Dear colleague,

Creating a metal surface replaces part of the bulk plasmon spectrum by surface plasmons, and the shift in zero-point energy is a contribution to the surface exchange-correlation (xc) energy. I derive that contribution at long wavelength, and then show what a generalized gradient approximation (GGA) can and cannot do with it.

## Premises and conventions

The metal is jellium filling $z<0$, with vacuum at $z>0$. Its electron density $n(z)$ falls monotonically from $\bar n$ to 0 within a layer of width $a$ around $z=0$. Let $\theta$ be the unit step function. Neutrality fixes the origin of $z$:

$$\int_{-\infty}^{\infty}\left[n(z)-\bar n\,\theta(-z)\right]dz=0 .$$

A wavevector is $\mathbf k=(\mathbf q,k_z)$, with $\mathbf q$ parallel to the surface, $q=|\mathbf q|$ and $k^2=q^2+k_z^2$. The Coulomb interaction in SI units is $v(k)=e^2/(\varepsilon_0k^2)$, and $\omega_p^2=\bar n e^2/(\varepsilon_0 m)$. The surface xc energy $\sigma_{xc}$ is the xc energy per area in excess of the bulk value for the same number of electrons.

Three premises carry the derivation:

1. The temperature is zero, and the interaction is scaled as $\lambda v$ with $0<\lambda\le1$ while the density is held fixed (the adiabatic connection).
2. At long wavelength the electrons respond as a cold charged fluid: each fluid element obeys Newton's law in the total potential. Pressure and damping are dropped.
3. The limit $k\to0$ is taken at fixed $\lambda$ and fixed imaginary frequency, before the integrals over these two variables.

## The energy, resolved by wavevector

Let $\delta\rho_{\mathbf k}$ be the fluctuation of the density component $\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$, and $N$ the electron number. The adiabatic connection gives

$$E_{xc}=\int\!\frac{d^3k}{(2\pi)^3}\int_0^1\! d\lambda\;\frac{v(k)}{2}\left[\langle\delta\rho_{\mathbf k}\,\delta\rho_{\mathbf k}^\dagger\rangle_\lambda-N\right].$$

The term $-N$ removes the interaction of each electron with itself. Its surface excess is proportional to the neutrality integral above and is therefore zero. What remains is the fluctuation term.

Let $\chi_\lambda$ be the density response to an external potential energy. The zero-temperature fluctuation-dissipation theorem, written on the imaginary frequency axis $\omega=iu$, reads

$$\langle\delta\rho_{\mathbf k}\,\delta\rho_{\mathbf k}^\dagger\rangle_\lambda=-\frac{\hbar}{\pi}\int_0^\infty du\,\chi_\lambda(\mathbf k,\mathbf k;iu).$$

So we need the diagonal response of the half-space to a plane wave.

## Response of the half-space

Apply an external potential energy $V=e^{i(\mathbf q\cdot\mathbf x+k_zz)}$ of unit amplitude, and call the total potential energy $U$. Newton's law for the displacement $\boldsymbol\xi$ at $\omega=iu$ is $mu^2\boldsymbol\xi=-\nabla U$. Continuity, $\delta n=-\nabla\cdot(n\boldsymbol\xi)$, then gives

$$\delta n=\frac{1}{mu^2}\nabla\cdot(n\nabla U).$$

The induced part of the potential obeys Poisson's equation,

$$-\nabla^2(U-V)=\frac{\lambda e^2}{\varepsilon_0}\,\delta n .$$

Inserting $\delta n$ and collecting terms,

$$\nabla\cdot(\varepsilon\nabla U)=\nabla^2V,\qquad \varepsilon(z)=1+\frac{\lambda n(z)e^2}{\varepsilon_0mu^2}.$$

**Sharp edge.** Take $\varepsilon$ constant for $z<0$ and equal to 1 for $z>0$. With the common factor $e^{i\mathbf q\cdot\mathbf x}$ left out, the bounded solutions are

$$U=\frac{e^{ik_zz}}{\varepsilon}+A\,e^{qz}\;(z<0),\qquad U=e^{ik_zz}+B\,e^{-qz}\;(z>0).$$

Two quantities are continuous at $z=0$. The first is $U$, which gives $1/\varepsilon+A=1+B$. The second is $\varepsilon U'-V'$, because the field equation is the statement that $\varepsilon\nabla U-\nabla V$ has no divergence; this gives $\varepsilon qA=-qB$. Hence

$$A=\frac{\varepsilon-1}{\varepsilon(\varepsilon+1)},\qquad B=-\frac{\varepsilon-1}{\varepsilon+1}.$$

**Induced charge.** Poisson's equation now yields two pieces of $\lambda e^2\delta n/\varepsilon_0$. Throughout the metal there is $k^2(1/\varepsilon-1)V$, which is the bulk response. At the edge there is a sheet, whose strength is the drop in slope of $U-V$ across $z=0$:

$$ik_z\left(\frac1\varepsilon-1\right)+q(A+B).$$

The first term is odd in $k_z$ and cancels in the integral over $\mathbf k$. Projecting the sheet on $e^{-i\mathbf k\cdot\mathbf r}$ and dividing by $k^2$ gives the surface part of the response per area:

$$\left[\lambda v\chi_\lambda\right]_{\rm surf}=\frac{q}{k^2}(A+B)=-\frac{q}{k^2}\,\frac{(\varepsilon-1)^2}{\varepsilon(\varepsilon+1)} .$$

Partial fractions show which modes this contains:

$$\left[\lambda v\chi_\lambda\right]_{\rm surf}=\frac{2q}{k^2}\left\{\left(\frac{2}{\varepsilon+1}-1\right)-\frac12\left(\frac1\varepsilon-1\right)\right\}.$$

The first bracket has its pole at $\varepsilon=-1$, the surface plasmon. The second has its pole at $\varepsilon=0$, the bulk plasmon, and enters with weight minus one half. This is the half bulk mode that a surface removes.

**Why the profile drops out.** Now let $n(z)$ vary smoothly across the width $a$. Along $z$ the field equation reads

$$(\varepsilon U'-V')'=q^2(\varepsilon U-V).$$

For $u>0$ the function $\varepsilon(z)$ lies between 1 and its bulk value, so it has no zero and the fields stay bounded. Across the layer, $\varepsilon U'-V'$ changes by order $q^2a$ and $U$ changes by order $ka$. Both matching conditions of the sharp edge therefore hold to leading order. The charge in the layer is of order $k$, and replacing $e^{-ik_zz}$ by 1 there changes its projection by order $k^2a$. The sheet term, of order $k$, is thus the same for each such profile as $k\to0$.

## Zero-point energies

In the bulk metal $\varepsilon=1+\lambda\omega_p^2/u^2$. Define $\omega_s=\omega_p/\sqrt2$. The two brackets become

$$\frac{2}{\varepsilon+1}-1=-\frac{\lambda\omega_s^2}{u^2+\lambda\omega_s^2},\qquad \frac1\varepsilon-1=-\frac{\lambda\omega_p^2}{u^2+\lambda\omega_p^2}.$$

For a frequency $\Omega>0$,

$$\frac{\hbar}{\pi}\int_0^\infty\frac{\Omega^2}{u^2+\Omega^2}\,du=\frac{\hbar\Omega}{2}.$$

With $\Omega=\sqrt\lambda\,\omega_s$ and $\Omega=\sqrt\lambda\,\omega_p$, the surface part of $\lambda v\langle\delta\rho_{\mathbf k}\,\delta\rho_{\mathbf k}^\dagger\rangle_\lambda$ per area is

$$\frac{2q}{k^2}\,\frac{\hbar\sqrt\lambda}{2}\left(\omega_s-\frac{\omega_p}{2}\right).$$

The energy contains $v$ and not $\lambda v$, so we divide by $\lambda$. Together with the prefactor $1/2$, the coupling integral is

$$\frac12\int_0^1\frac{\sqrt\lambda}{\lambda}\,d\lambda=1 .$$

Each mode therefore enters with its full zero-point energy $\hbar\Omega/2$ at $\lambda=1$, and the long-wavelength surface term is

$$\sigma_{xc}^{\rm pl}=\int\!\frac{d^3k}{(2\pi)^3}\;\frac{\hbar q}{k^2}\left(\omega_s-\frac{\omega_p}{2}\right).$$

## The result

Let $\vartheta$ be the angle between $\mathbf k$ and the surface normal, so that $q=k\sin\vartheta$. The integral of $\sin\vartheta$ over all directions is $2\pi\int_0^\pi\sin^2\vartheta\,d\vartheta=\pi^2$. The shell between $k$ and $k+dk$ then gives

$$\boxed{\;\frac{d\sigma_{xc}}{dk}\;\to\;\frac{\hbar k}{8\pi}\left(\omega_s-\frac{\omega_p}{2}\right)\qquad(k\to0)\;}$$

Fluctuations with $k<k_c$ contribute

$$\sigma_{xc}^{\rm pl}(k_c)=\frac{\hbar k_c^2}{16\pi}\left(\frac{1}{\sqrt2}-\frac12\right)\omega_p ,$$

where the bracket equals 0.207. The term is positive, since $\omega_s>\omega_p/2$.

**Sorting by parallel wavevector.** One may instead hold $q$ fixed and integrate over all $k_z$. In the sharp-edge fluid model, $\int dk_z\,q/(2\pi k^2)=1/2$, and the measure $q\,dq/(2\pi)$ leads to

$$\left.\frac{d\sigma_{xc}}{dq}\right|_{\rm model}=\frac{\hbar q}{4\pi}\left(\omega_s-\frac{\omega_p}{2}\right).$$

A cutoff $q<q_c$ then gives $\hbar q_c^2(\omega_s-\omega_p/2)/(8\pi)$, twice the value for a sphere of the same radius, because the cylinder $q<q_c$ also contains large $k_z$.

The two sortings differ in what they guarantee. Suppose the next correction to the integrand is a constant $C_1$, set by the profile. On a shell it adds $C_1k^2/(2\pi^2)$, which vanishes faster than the boxed term. At fixed $q$, the range $|k_z|<K$ adds $KC_1/\pi$ per parallel wavevector, which stays finite as $q\to0$ and competes with the plasmon term. Profile independence thus belongs to the limit of small total $k$.

## What a GGA can do with this term

**Resolved by wavevector.** A local approximation treats each layer as a uniform gas of density $n(z)$. The bulk response $1/\varepsilon-1$, taken through the same frequency and coupling integrals, gives $\hbar\omega_p/2$ per volume. Using this plasmon form at each local density, with $\omega_p(z)\propto\sqrt{n(z)}$, one finds

$$\frac{d\sigma_{xc}^{\rm loc}}{dk}=\frac{k^2}{2\pi^2}\,\frac{\hbar\omega_p}{2}\,\ell,\qquad \ell=\int_{-\infty}^{\infty}\left[\sqrt{\frac{n(z)}{\bar n}}-\theta(-z)\right]dz .$$

This is of order $k^2$ where the plasmon term is of order $k$, and its coefficient depends on the profile through $\ell$. The same power follows for a gradient-dependent resolution whenever its integral over $z$ has a finite, nonzero limit as $k\to0$: the shell volume supplies $k^2$, and nothing supplies the factor $1/k$ that came from the long-ranged field of the sheet.

**As an energy.** A GGA does not have to resolve wavevectors, so ask a second question. Can an energy density $f(n,|\nabla n|^2)$ yield the number $\sigma_{xc}^{\rm pl}(k_c)$, at fixed $k_c$ and $\bar n$, for all monotonic profiles?

Write $p=|dn/dz|$ and $c_0=f(\bar n,0)/\bar n$. By neutrality, the bulk energy to be subtracted equals $\int c_0n\,dz$. Changing variable from $z$ to $n$,

$$\sigma=\int_0^{\bar n}\frac{f(n,p^2)-c_0n}{p}\,dn .$$

The slope $p(n)>0$ can be varied freely near any density between 0 and $\bar n$, since neutrality merely shifts the profile along $z$. If $\sigma$ is to stay unchanged, the integrand cannot depend on $p$. Hence

$$f(n,p^2)=c_0n+g(n)\,p$$

with some function $g$. If $f$ is differentiable in $p^2$ at $p=0$, a term linear in $p$ is excluded. Then $g=0$ and $\sigma=0$, which contradicts the positive plasmon term. **No GGA that is smooth in $|\nabla n|^2$ reproduces this term as a profile-independent energy.**

Smoothness is essential here. The nonsmooth form $g(n)|\nabla n|$ gives $\int_0^{\bar n}g\,dn$ for each monotonic profile, and $g$ can be chosen so that this equals the plasmon term at each $\bar n$. The price appears in a nearly uniform gas, $n=\bar n+\delta\cos Kz$. Reversing the sign of $\delta$ shifts the wave by half a period, so the true xc energy is even in $\delta$; if it is twice differentiable, its change starts at $\delta^2$. The mean of $|\nabla n|$ is $(2/\pi)\,|\delta|\,K$, so the added term changes the energy linearly in $|\delta|$ and gives the uniform gas a wrong response.

This theorem concerns the plasmon term by itself. It does not prevent a GGA from matching the total $\sigma_{xc}$ of a given profile, which is a single number.

## Numerical illustration: a sodium-like jellium surface

Take a model jellium with an assumed bulk plasmon energy $\hbar\omega_p$ of 5.9 eV, as a stand-in for sodium. The surface plasmon energy is then 4.17 eV. The definition of $\omega_p$, with the free-electron mass, gives a Fermi wavevector $k_F=(3\pi^2\bar n)^{1/3}$ of 9.08 nm⁻¹.

Choose the cutoff $k_c$ as 1 nm⁻¹. This makes $k_c/k_F$ equal to 0.110. With the Fermi velocity $v_F=\hbar k_F/m$, the ratio $k_cv_F/\omega_p$ is 0.117. The long-wavelength term is

$$\sigma_{xc}^{\rm pl}(k_c)=\frac{k_c^2\,\hbar\omega_p}{16\pi}\left(\frac1{\sqrt2}-\frac12\right),$$

which comes to 24.3 meV/nm², or 0.00389 J/m².

For the local approximation, assume the profile $n/\bar n=1-e^{z/a}/2$ inside and $e^{-z/a}/2$ outside, which satisfies neutrality, with an assumed decay length $a$ of 0.05 nm. Its integral is

$$\ell=a\left[2\sqrt2-2+2\ln\frac{2}{1+1/\sqrt2}\right],$$

or 0.0573 nm. Integrating the local expression up to $k_c$ gives $k_c^3\hbar\omega_p\ell/(12\pi^2)$, which is 2.85 meV/nm². In this model the local form therefore recovers a fraction 0.117 of the plasmon term below $k_c$, and that fraction falls in proportion to $k_c$ as the cutoff is lowered.

Can a more diffuse profile make the local form follow the plasmon term at small $k$? The plot shows both contributions to $d\sigma_{xc}/dk$ at fixed $\hbar\omega_p$ of 5.9 eV, the local one for decay lengths $a$ of 0.05 nm and 0.1 nm. Doubling $a$ doubles the local contribution, but both local curves leave the origin with zero slope, while the plasmon term rises linearly from the start.

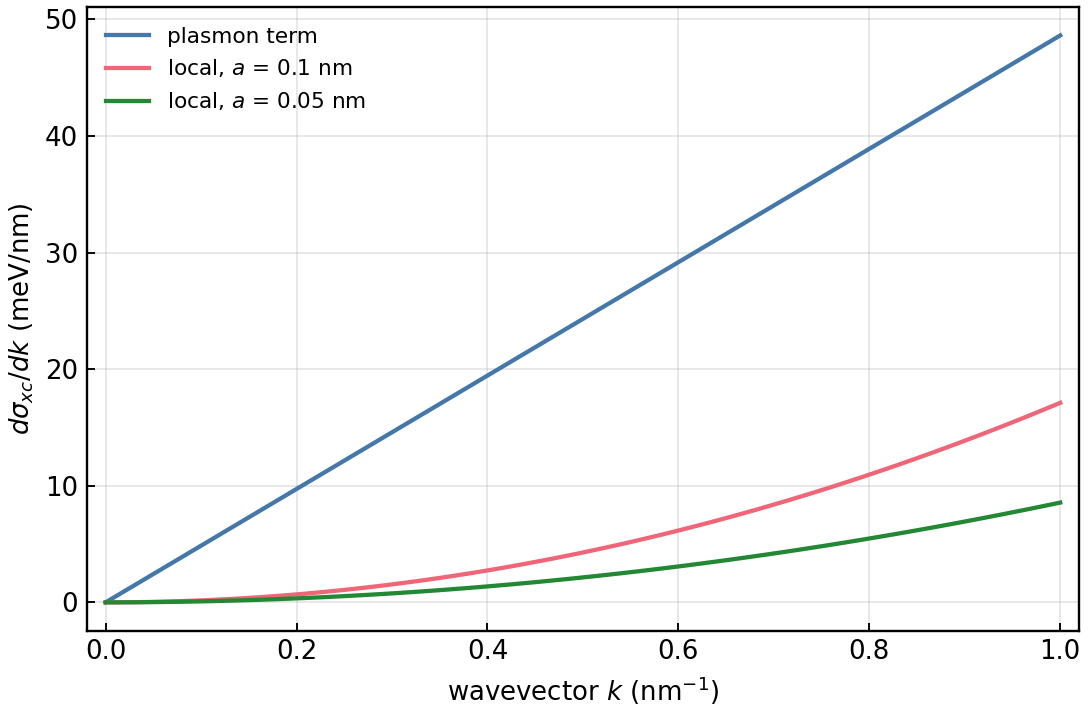

